\section*{Metal screening length in the pinning factor: bismuth on MoS$_2$}

I want the pinning factor $S$ of a semimetal contact whose screening charge reaches deep into the contact metal. The contact I have in mind is bismuth on MoS$_2$. I represent the bismuth side by a model semimetal with assumed parameters, so the numbers below belong to the model.

\subsection*{Model and conventions}

The semimetal fills $x<0$, a gap layer fills $0<x<d$, and the semiconductor begins at $x=d$. The permittivities $\varepsilon_m=\kappa_m\varepsilon_0$ (background of the semimetal) and $\varepsilon_i=\kappa_i\varepsilon_0$ (gap layer) are absolute. The elementary charge $q$ is positive, and the potential $\phi$ is zero deep in the semimetal. My premises are these.

\begin{itemize}
\item The semimetal has a constant density of states $N$ per volume and energy over the range of energies that $q\phi$ covers, and it responds in the Thomas--Fermi way. Its screening length is $L_m=\sqrt{\varepsilon_m/(q^2N)}$.
\item Interface states with constant density $D$ per area and energy sit in the plane $x=d$. They are neutral when filled up to a level that lies $\Phi_0$ below the conduction band edge.
\item The temperature is zero and the semiconductor is undoped. With the Fermi level inside the gap, its bulk then carries no charge.
\item No free charge sits in the plane $x=0$, and the surface dipole contained in the work function $\Phi_M$ stays as it is on the bare surface.
\end{itemize}

I write $W=\Phi_M-\chi$ for the barrier without charge transfer, where $\chi$ is the electron affinity. The electron barrier $\Phi_B$ is the height of the conduction band edge at $x=d$ above the Fermi level. A potential $\phi(d)$ shifts electron energies by $-q\phi(d)$, so
\begin{equation}
\Phi_B=W-q\,\phi(d).
\label{eq:barrier}
\end{equation}
If $\Phi_B>\Phi_0$, the Fermi level lies below the neutrality level by $\Phi_B-\Phi_0$ and that many states are empty. The sheet charge of the interface states is therefore
\begin{equation}
\sigma_{it}=qD\,(\Phi_B-\Phi_0),
\label{eq:sheet}
\end{equation}
and the same formula gives a negative charge when $\Phi_B<\Phi_0$. Neutrality fixes the charge per area of the semimetal as $\sigma_m=-\sigma_{it}$.

For the neutrality level I assume the middle of the gap. The indirect gap of bulk 2H-MoS$_2$ is 1.23~eV (compiled value, Li 2013), which gives $\Phi_0=$ 0.615~eV. The other inputs are as follows.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status\\
\hline
$\kappa_m$ & 100 & assumed\\
$L_m$ & 10~nm & assumed\\
$\kappa_i$ & 2 & assumed\\
$d$ & 0.3~nm & assumed\\
$D$ & 2 × 10¹³~eV$^{-1}$\,cm$^{-2}$ & assumed\\
$W$ & 0.2~eV & assumed
\end{tabular}
\end{center}

The chosen $L_m$ and $\kappa_m$ correspond to $N=$ 5.53 × 10¹⁹~eV$^{-1}$\,cm$^{-3}$.

\subsection*{Wrong attempt}

\textbf{This derivation is wrong, and so is its result.} I keep it because its first half is sound and the error slips in behind it.

The screening charge in the semimetal falls off as $e^{x/L_m}$. Its centroid is
\begin{equation}
\bar x=\frac{\int_{-\infty}^{0}x\,e^{x/L_m}\,dx}{\int_{-\infty}^{0}e^{x/L_m}\,dx}=-L_m .
\label{eq:centroid}
\end{equation}
The opposite charge sits at $x=d$. The two charges are thus a distance $d+L_m$ apart. I replace them by the plates of a capacitor with this spacing and the permittivity of the gap layer:
\begin{equation}
\phi(d)=\sigma_{it}\,\frac{d+L_m}{\varepsilon_i}
\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
Inserting this and \eqref{eq:sheet} into \eqref{eq:barrier} and solving for $\Phi_B$, I get a barrier of the form $SW+(1-S)\Phi_0$ with
\begin{equation}
S_{\mathrm w}=\frac{1}{1+q^2D\,(d+L_m)/\varepsilon_i}
\qquad\text{(wrong)}.
\label{eq:swrong}
\end{equation}
For the inputs above this yields $S_{\mathrm w}=$ 0.0509 and a barrier of 0.594~eV. Read at face value, the contact is pinned close to the neutrality level, with a remaining distance of 21.1~meV.

\subsection*{The symptom}

The barrier lies inside the gap, so the premise about the Fermi level raises no alarm. The limit of a vanishing gap layer does. For $d\to0$ the wrong formula becomes
\begin{equation}
S_{\mathrm w}\to\frac{1}{1+q^2D\,L_m/\varepsilon_i}.
\label{eq:symptom}
\end{equation}
The gap layer is gone, yet its permittivity still sets the answer. With $\kappa_i=$ 2 the limit is 0.0524. With another assumed value, $\kappa_i=$ 4, it is 0.0995. Both numbers describe the same contact, namely the interface states lying directly on the semimetal. One contact cannot have two pinning factors.

There is a companion symptom. The permittivity $\varepsilon_m$ of the region in which the screening charge sits does not appear in \eqref{eq:swrong} at all, except through $L_m$.

\subsection*{The faulty line}

The faulty line is \eqref{eq:slip}. The centroid \eqref{eq:centroid} is correct, and so is the separation $d+L_m$. What fails is the step from a separation to a voltage, because the two lengths lie in different media.

Since the plane $x=0$ carries no free charge, the displacement is continuous there:
\begin{equation}
\varepsilon_m E(0^-)=\varepsilon_i E(0^+).
\label{eq:jump}
\end{equation}
The field itself jumps by the factor $\varepsilon_i/\varepsilon_m$ on entering the semimetal. Line \eqref{eq:slip} carries the gap field $\sigma_m/\varepsilon_i$ into the semimetal unchanged. It adds the lengths first and divides by one permittivity afterwards, whereas each length has to be divided by its own permittivity before the sum is taken.

\subsection*{Mended derivation}

\textbf{Semimetal.} A local potential $\phi$ adds $Nq\phi$ electrons per volume, so the charge density is $\rho=-q^2N\phi$. Poisson's equation reads
\begin{equation}
\varepsilon_m\,\phi''=q^2N\phi,
\qquad\text{hence}\qquad
\phi''=\frac{\phi}{L_m^2}.
\label{eq:tf}
\end{equation}
The solution that vanishes for $x\to-\infty$ is $\phi=\phi_s\,e^{x/L_m}$, with the surface value $\phi_s=\phi(0)$. Integrating the charge density gives
\begin{equation}
\sigma_m=-\frac{\varepsilon_m\phi_s}{L_m^2}\int_{-\infty}^{0}e^{x/L_m}\,dx
=-\frac{\varepsilon_m\phi_s}{L_m}.
\label{eq:sigmam}
\end{equation}
The surface potential is therefore $\phi_s=-\sigma_mL_m/\varepsilon_m=\sigma_{it}L_m/\varepsilon_m$.

\textbf{Gap layer.} By Gauss's law the displacement is $\sigma_m e^{x/L_m}$ in the semimetal and $\sigma_m$ in the gap layer. It vanishes beyond $x=d$, where the sheet charge cancels $\sigma_m$. I integrate the field, which is displacement over local permittivity, from deep in the semimetal to the sheet:
\begin{equation}
\phi(d)=-\int_{-\infty}^{0}\frac{\sigma_m e^{x/L_m}}{\varepsilon_m}\,dx-\int_0^d\frac{\sigma_m}{\varepsilon_i}\,dx
=\sigma_{it}\left(\frac{d}{\varepsilon_i}+\frac{L_m}{\varepsilon_m}\right).
\label{eq:drop}
\end{equation}
This replaces \eqref{eq:slip}. The two lines agree when $\varepsilon_m=\varepsilon_i$.

\textbf{Closure.} I abbreviate the bracket as
\begin{equation}
\Lambda=\frac{d}{\varepsilon_i}+\frac{L_m}{\varepsilon_m}.
\label{eq:lambda}
\end{equation}
Equations \eqref{eq:barrier}, \eqref{eq:sheet} and \eqref{eq:drop} combine to
\begin{equation}
\Phi_B=W-q^2D\Lambda\,(\Phi_B-\Phi_0).
\label{eq:self}
\end{equation}
Collecting the terms in $\Phi_B$, I find
\begin{equation}
\Phi_B=S\,W+(1-S)\,\Phi_0,
\label{eq:phib}
\end{equation}
\begin{equation}
S=\frac{\partial\Phi_B}{\partial\Phi_M}
=\frac{1}{1+q^2D\left(\dfrac{d}{\varepsilon_i}+\dfrac{L_m}{\varepsilon_m}\right)}.
\label{eq:sright}
\end{equation}
The derivative is taken at fixed $\chi$, $\Phi_0$, $D$, $d$, $L_m$ and both permittivities.

\subsection*{A second route through the energy}

I do not want to rely on the same integral twice, so I also obtain $S$ from an energy balance. Let $n$ electrons per area move from the interface states into the semimetal. Negative $n$ means transfer the other way. Then $\sigma_{it}=qn$.

Before any charge has moved, the neutrality level lies $W-\Phi_0$ above the Fermi level of the semimetal. The first electron releases this energy. Each later one comes from a deeper state, which costs $n^2/(2D)$ in total.

The charged semimetal stores energy in two forms. One is field energy, the other is the band energy $N(q\phi)^2/2$ per volume needed to fill states above the Fermi level, or to empty states below it. Their sum per area is
\begin{equation}
\int_{-\infty}^{0}\left[\frac{\varepsilon_m}{2}\,(\phi')^2+\frac{\varepsilon_m}{2L_m^2}\,\phi^2\right]dx
=\frac{\varepsilon_m\phi_s^2}{2L_m}
=\frac{\sigma_m^2L_m}{2\varepsilon_m}.
\label{eq:menergy}
\end{equation}
Each term supplies half. The gap layer stores $\sigma_m^2d/(2\varepsilon_i)$. The total energy change per area is then
\begin{equation}
U(n)=-n\,(W-\Phi_0)+\frac{n^2}{2D}+\frac{q^2n^2}{2}\,\Lambda .
\label{eq:u}
\end{equation}
It is a parabola that opens upwards, with its minimum at
\begin{equation}
n=\frac{D\,(W-\Phi_0)}{1+q^2D\Lambda}=D\,S\,(W-\Phi_0).
\label{eq:nmin}
\end{equation}
From \eqref{eq:sheet} we have $n=D(\Phi_B-\Phi_0)$, so \eqref{eq:nmin} says $\Phi_B-\Phi_0=S(W-\Phi_0)$. This is \eqref{eq:phib} again. The energy \eqref{eq:menergy} contains $L_m/\varepsilon_m$ and leaves no room for $L_m/\varepsilon_i$.

\subsection*{What the mended formula says}

\textbf{Vanishing gap layer.} For $d\to0$,
\begin{equation}
S\to\frac{\varepsilon_m}{\varepsilon_m+q^2D\,L_m}.
\label{eq:dzero}
\end{equation}
The permittivity $\varepsilon_i$ has dropped out and the symptom is cured. The limit is below 1 whenever $D$ and $L_m$ are positive. The barrier shift
\begin{equation}
\Phi_B-W=(1-S)(\Phi_0-W)
\label{eq:shift}
\end{equation}
then stays nonzero as long as $W\neq\Phi_0$: the dipole has withdrawn into the semimetal. For my inputs the limit is $S=$ 0.734, with a shift of 0.110~eV.

\textbf{Perfect screening.} For $L_m\to0$ at finite $d$ the bracket reduces to $d/\varepsilon_i$, and the inputs give $S=$ 0.648. Restoring the finite screening length lowers this to 0.525. At fixed $D$, $d$ and permittivities, a longer $L_m$ lowers $S$ and so strengthens the pinning.

\textbf{Long screening from a large permittivity.} Here I have to say what is held fixed. At a given density of states $N$,
\begin{equation}
\frac{L_m}{\varepsilon_m}=\frac{1}{q\sqrt{\varepsilon_mN}} .
\label{eq:fixedn}
\end{equation}
A larger $\varepsilon_m$ lengthens $L_m$ but reduces the voltage per unit charge across the semimetal, and the pinning becomes weaker. If I raise $\kappa_m$ by a factor of 4 at fixed $N$, then $L_m$ doubles and $S$ rises from 0.525 to 0.580. The wrong formula moves in the opposite direction, from 0.0509 to 0.0265. The slip thus gets even the sign of this trend wrong.

\subsection*{Size of the error}

The inputs give the following comparison.

\begin{center}
\begin{tabular}{lll}
Quantity & Mended & Wrong\\
\hline
$S$ & 0.525 & 0.0509\\
$\Phi_B$ (eV) & 0.397 & 0.594\\
$|\sigma_{it}|/q$ (cm$^{-2}$) & 4.36 × 10¹² & 4.23 × 10¹¹
\end{tabular}
\end{center}

The slip makes $S$ too small by a factor of 10.3 and the barrier too high by 0.197~eV. In the mended result the semimetal carries 40 percent of the potential drop. Its bands bend by 0.0788~eV at the surface, which is the range over which I have taken $N$ as constant. Both barriers lie between zero and the gap, so the premise of an uncharged semiconductor bulk is met in both columns.

To see how the error depends on the inputs, I subtract \eqref{eq:swrong} from \eqref{eq:sright}:
\begin{equation}
S-S_{\mathrm w}=S\,S_{\mathrm w}\,q^2D\,L_m\left(\frac{1}{\varepsilon_i}-\frac{1}{\varepsilon_m}\right).
\label{eq:error}
\end{equation}
For $\varepsilon_m>\varepsilon_i$ the slip overstates the pinning, and for $\varepsilon_m<\varepsilon_i$ it understates it. The barrier error follows from \eqref{eq:phib} as $(S-S_{\mathrm w})(\Phi_0-W)$. I evaluate it for several assumed screening lengths at fixed $\kappa_m$, which means that $N$ changes from row to row.

\begin{center}
\begin{tabular}{llll}
$L_m$ (nm) & $S$ & $S_{\mathrm w}$ & Barrier error (eV)\\
\hline
1 & 0.633 & 0.298 & 0.139\\
5 & 0.580 & 0.0944 & 0.202\\
10 & 0.525 & 0.0509 & 0.197\\
20 & 0.441 & 0.0265 & 0.172
\end{tabular}
\end{center}

The error rises and then falls. It vanishes at $L_m=0$, where both formulas coincide, and tends to zero for $L_m\to\infty$, where both pinning factors do. For $\varepsilon_m>\varepsilon_i$ and $W<\Phi_0$, as in the model contact, it is positive in between. Setting the derivative of $S-S_{\mathrm w}$ with respect to $L_m$ to zero gives $S^2/\varepsilon_m=S_{\mathrm w}^2/\varepsilon_i$, or
\begin{equation}
\frac{S}{S_{\mathrm w}}=\sqrt{\frac{\varepsilon_m}{\varepsilon_i}} .
\label{eq:ratio}
\end{equation}
Inserting the two formulas and solving for the length, I obtain a single solution, which is the maximum:
\begin{equation}
L_m^{*}=\frac{\sqrt{\varepsilon_m\varepsilon_i}}{q^2D}\left(1+\frac{q^2D\,d}{\varepsilon_i}\right).
\label{eq:lstar}
\end{equation}
For the model contact $L_m^{*}=$ 6.03~nm, and the barrier error there is 0.202~eV. This is the largest barrier error that the slip can produce by a change of $L_m$ with the other inputs held fixed.

The maximization of $S-S_{\mathrm w}$ that leads to \eqref{eq:lstar} is illustrated by plotting both pinning factors against $L_m$, with $\kappa_m=$ 100, $\kappa_i=$ 2, $d=$ 0.3~nm and $D=$ 2 × 10¹³~eV$^{-1}$\,cm$^{-2}$ held fixed. The curves start from a common value at $L_m=0$, and the wrong one then drops much more steeply. Their vertical separation is largest at the marked length $L_m^{*}$ and shrinks slowly beyond it.

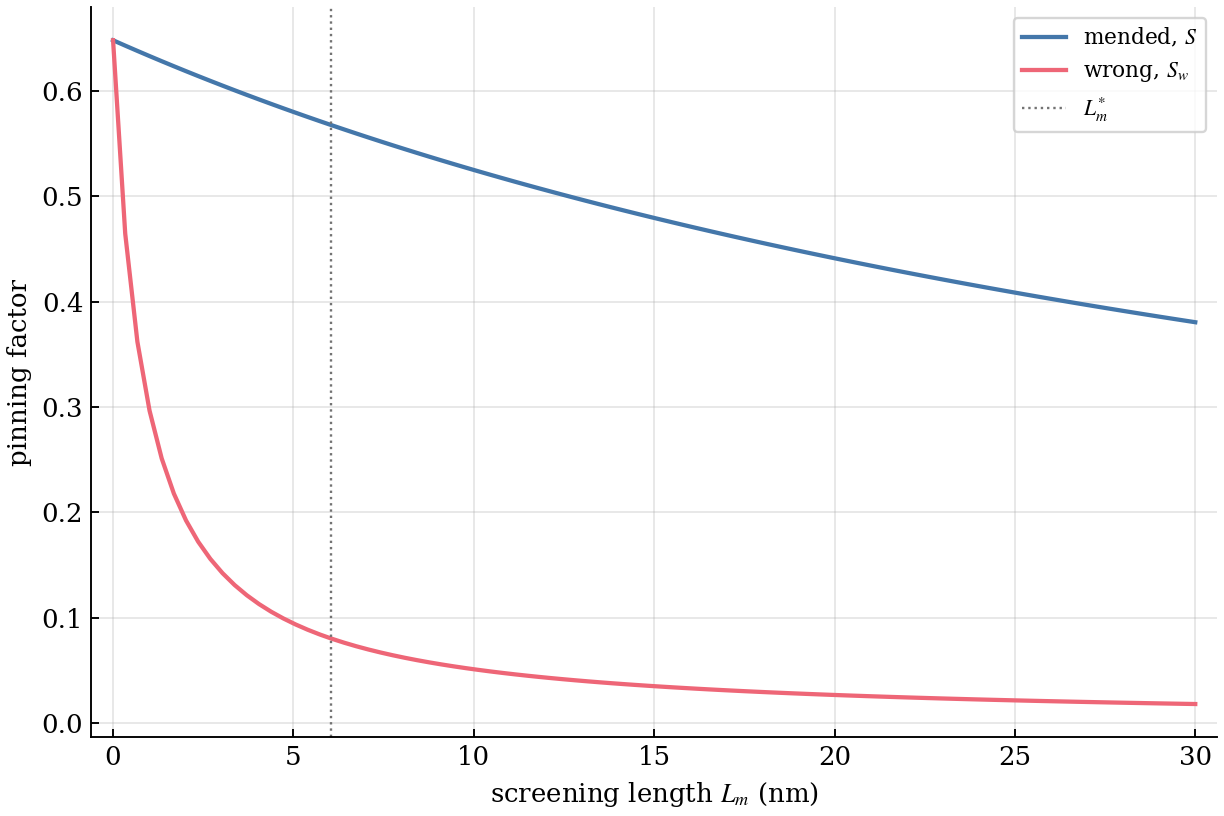

